# Weighted impedance of a conducting-wall trench during rinsing

## Result

A trench of depth $H$ and constant cross-section $A$ is filled with liquid of conductivity $\kappa(z)$. The coordinate $z$ runs from the blind end, $z=0$, to the mouth, $z=H$. The sidewalls have a uniform capacitance per unit depth, and the capacitance of the bottom is set to zero. The series resistance of the trench, defined as the limit of the real part of its impedance at vanishing frequency, is

$$
R=\int_0^H\left(\frac{z}{H}\right)^2\frac{dz}{\kappa(z)\,A}.
$$

For uniform conductivity this becomes

$$
R=\frac{H}{3\kappa A}.
$$

The resistivity $1/\kappa$ is weighted by $(z/H)^2$, so the resistance favours liquid near the mouth. If the conductivity falls or stays level from the blind end to the mouth, the conductivity inferred from the uniform formula does not exceed the depth average.

## Premises and conventions

1. The doped silicon wall is an equipotential and serves as one terminal. The other terminal is the liquid in the mouth plane. Resistance outside the trench is not part of $Z$.
2. The potential is uniform over each cross-section, so the problem is one-dimensional.
3. The wall passes capacitive current alone. Its capacitance per unit depth, $c$, is independent of $z$ and of frequency.
4. The interior of the liquid is electrically neutral, and the charged layers at the walls are thin compared with the trench width.
5. The signal is small and leaves the ion concentrations unchanged. The profile $\kappa(z)$ is fixed during the measurement, piecewise continuous, and bounded below by some $\kappa_{\min}>0$.

Alternating quantities vary as $e^{i\omega t}$. The amplitude $\phi(z)$ is the potential of the liquid relative to the wall. The amplitude $J(z)$ is the current through the cross-section at $z$, counted positive when it flows from the mouth towards the blind end. The impedance is $Z=\phi(H)/J(H)$.

## Proof of the weighted formula

**Equations of the trench.** Ohm's law gives the current density in the direction of increasing $z$ as $-\kappa\,d\phi/dz$. Since $J$ is counted in the opposite direction,

$$
\frac{d\phi}{dz}=\frac{J}{\kappa A}.
$$

A slice between $z$ and $z+dz$ receives $J(z+dz)$ and passes on $J(z)$. By neutrality, the difference enters the wall capacitance $c\,dz$. Hence

$$
\frac{dJ}{dz}=i\omega c\,\phi,\qquad J(0)=0.
$$

The boundary condition expresses the zero capacitance of the bottom.

**Expansion in frequency.** If $\phi(0)$ were zero, both $\phi$ and $J$ would vanish throughout the trench, because the equations are linear and $J(0)=0$. A driven trench therefore has $\phi(0)\neq0$. The scale of the solution cancels in $Z$, so set $\phi(0)=1$. Integration of the two equations gives

$$
J(z)=i\omega c\int_0^z\phi(s)\,ds,\qquad
\phi(z)=1+\int_0^z\frac{J(s)}{\kappa(s)A}\,ds.
$$

Repeated substitution produces a power series in $i\omega$ with real coefficients. The coefficient of $(i\omega)^n$ in $\phi$ is at most

$$
\frac{1}{(2n)!}\left(\frac{c z^2}{\kappa_{\min}A}\right)^n,
$$

because each substitution adds two integrations over depth. The series therefore converges at every finite frequency. Its first terms are

$$
\phi(z)=1+i\omega\phi_1(z)+O(\omega^2),\qquad
\phi_1(z)=c\int_0^z\frac{s\,ds}{\kappa(s)A}.
$$

With the depth average $\bar\phi_1=H^{-1}\int_0^H\phi_1\,dz$, the current at the mouth is

$$
J(H)=i\omega cH\left[1+i\omega\bar\phi_1+O(\omega^2)\right].
$$

**Impedance.** Division of $\phi(H)$ by $J(H)$ gives

$$
Z=\frac{1}{i\omega cH}
+\frac{\phi_1(H)-\bar\phi_1}{cH}+O(\omega).
$$

The first term is the reactance of the total wall capacitance $cH$. The second term is real and independent of frequency. Integration by parts evaluates its numerator:

$$
\phi_1(H)-\bar\phi_1
=\frac1H\int_0^H z\,\frac{d\phi_1}{dz}\,dz
=\frac{c}{H}\int_0^H\frac{z^2}{\kappa(z)A}\,dz.
$$

Division by $cH$ cancels the capacitance and leaves the stated formula for $R$. Since the series of $Z$ in powers of $i\omega$ has real coefficients, odd powers are imaginary and even powers are real. Therefore

$$
\operatorname{Re}Z=R+O(\omega^2).
$$

**Origin of the weight.** To leading order $J(z)=i\omega cz$, so $J(z)/J(H)=z/H$. The cross-section at $z$ carries the current that charges the walls below it. Ohmic dissipation is quadratic in current, which gives each slice the weight $(z/H)^2$.

## Uniform conductivity

For constant $\kappa$, the integral of $z^2$ is $H^3/3$, and $R=H/(3\kappa A)$ follows at once.

The full frequency dependence confirms the factor. Let $q^2=i\omega c/(\kappa A)$. The solution with $\phi(0)=1$ and $J(0)=0$ is $\phi=\cosh qz$ and $J=\kappa Aq\sinh qz$. With $y=qH$,

$$
Z=\frac{H}{\kappa A}\,\frac{\coth y}{y}
=\frac{H}{\kappa A}\left[\frac1{y^2}+\frac13+O(y^2)\right].
$$

The term in $1/y^2$ is the capacitive reactance, and the constant term is $R$.

The half of the trench next to the mouth contributes the fraction $1-(1/2)^3=7/8$ of this resistance.

## What the resistance senses

A small change $\delta\kappa(z)$ changes the resistance by

$$
\delta R=-\int_0^H\frac{z^2}{H^2}\,
\frac{\delta\kappa(z)}{\kappa(z)^2A}\,dz
$$

to first order. The sensitivity to conductivity is thus proportional to $(z/\kappa)^2$, whereas the sensitivity to resistivity is proportional to $z^2$. When $\kappa$ falls or stays level towards the mouth, $z/\kappa$ increases with $z$, and both sensitivities favour the mouth.

Define the apparent conductivity by inserting the resistance into the uniform formula:

$$
\kappa_{\rm app}=\frac{H}{3AR}
=\left[\int_0^H\frac{w(z)}{\kappa(z)}\,dz\right]^{-1},
\qquad w(z)=\frac{3z^2}{H^3}.
$$

The weight satisfies $\int_0^H w\,dz=1$. The Cauchy–Schwarz inequality gives

$$
1=\left(\int_0^H w\,dz\right)^2
\le\int_0^H w\kappa\,dz\int_0^H\frac{w}{\kappa}\,dz,
$$

so $\kappa_{\rm app}\le\int_0^H w\kappa\,dz$.

Now let $\kappa$ be non-increasing in $z$. Because $w$ increases with $z$, the product $[\kappa(z)-\kappa(z')][w(z)-w(z')]$ is never positive. Integration over both $z$ and $z'$ yields

$$
2H\int_0^H w\kappa\,dz-2\int_0^H\kappa\,dz\le0.
$$

The two inequalities combine to

$$
\kappa_{\rm app}\le\int_0^H w\kappa\,dz
\le\frac1H\int_0^H\kappa\,dz.
$$

If conductivity is proportional to acid concentration, the uniform formula therefore cannot overstate the mean residual acid in such a profile.

## Numerical illustration: residual HCl in a doped silicon trench

Consider a slot of depth $H=$ 5 μm, width 500 nm and length 20 μm. Its two long sidewalls collect the current; the end walls are taken as non-collecting. The cross-section is $A=$ 10 μm².

The model has an assumed HCl concentration of 10 mol/m³ at the blind end and an assumed 1 mol/m³ at the mouth. The assumed profile between them is

$$
C(z)=C_m+(C_b-C_m)\cos\frac{\pi z}{2H},
$$

where $C_b$ and $C_m$ are the blind-end and mouth concentrations. Its slope vanishes at the blind end, as zero diffusive flux requires. The conductivity is $\kappa=\Lambda C$, with an assumed constant molar conductivity $\Lambda=$ 0.04 S m²/mol.

With $x=z/H$ and $p=C_b/C_m$, the resistance is

$$
R=\frac{H}{\Lambda C_mA}
\int_0^1\frac{x^2\,dx}{1+(p-1)\cos(\pi x/2)}.
$$

The integral equals 0.111, which gives $R=$ 1.39 × 10⁶ Ω. The half of the trench next to the mouth supplies 95.5 % of this resistance, more than the fraction $7/8$ found for uniform liquid.

The uniform formula converts $R$ into an apparent conductivity of 0.120 S/m, or an apparent concentration $\kappa_{\rm app}/\Lambda=$ 3.00 mol/m³. The depth average of the profile is

$$
\bar C=C_m+\frac{2}{\pi}(C_b-C_m),
$$

which equals 6.73 mol/m³. In this model the apparent concentration is 44.6 % of the mean: the dilute liquid near the mouth dominates the resistance and hides acid held near the blind end.

The apparent concentration keeps dropping as the mouth becomes more dilute, while the depth average levels off; the two meet only where the liquid is uniform, at $C_m=C_b$. Both are plotted against $C_m$ for the assumed cosine profile, with the blind-end concentration held at $C_b=$ 10 mol/m³.

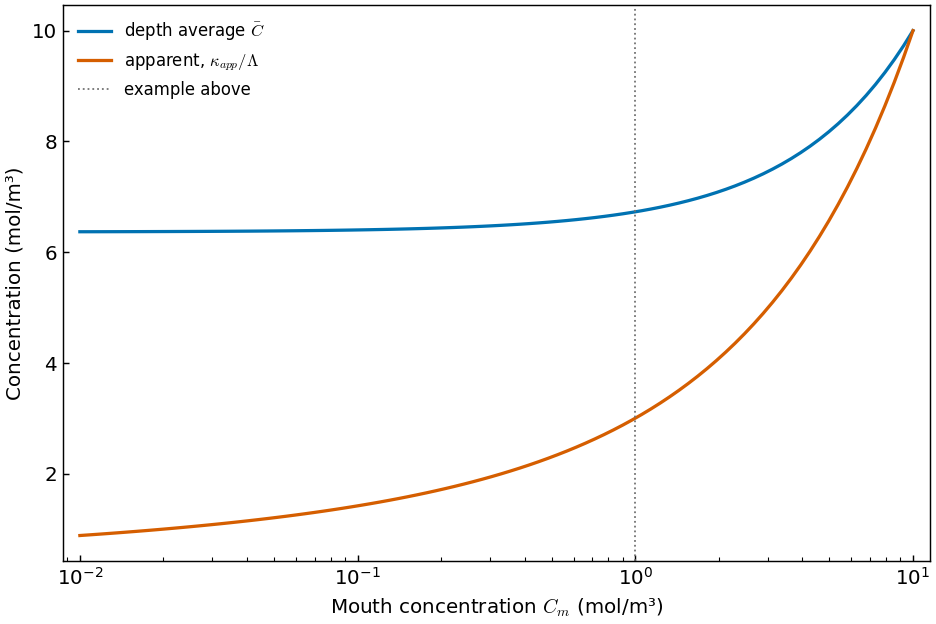

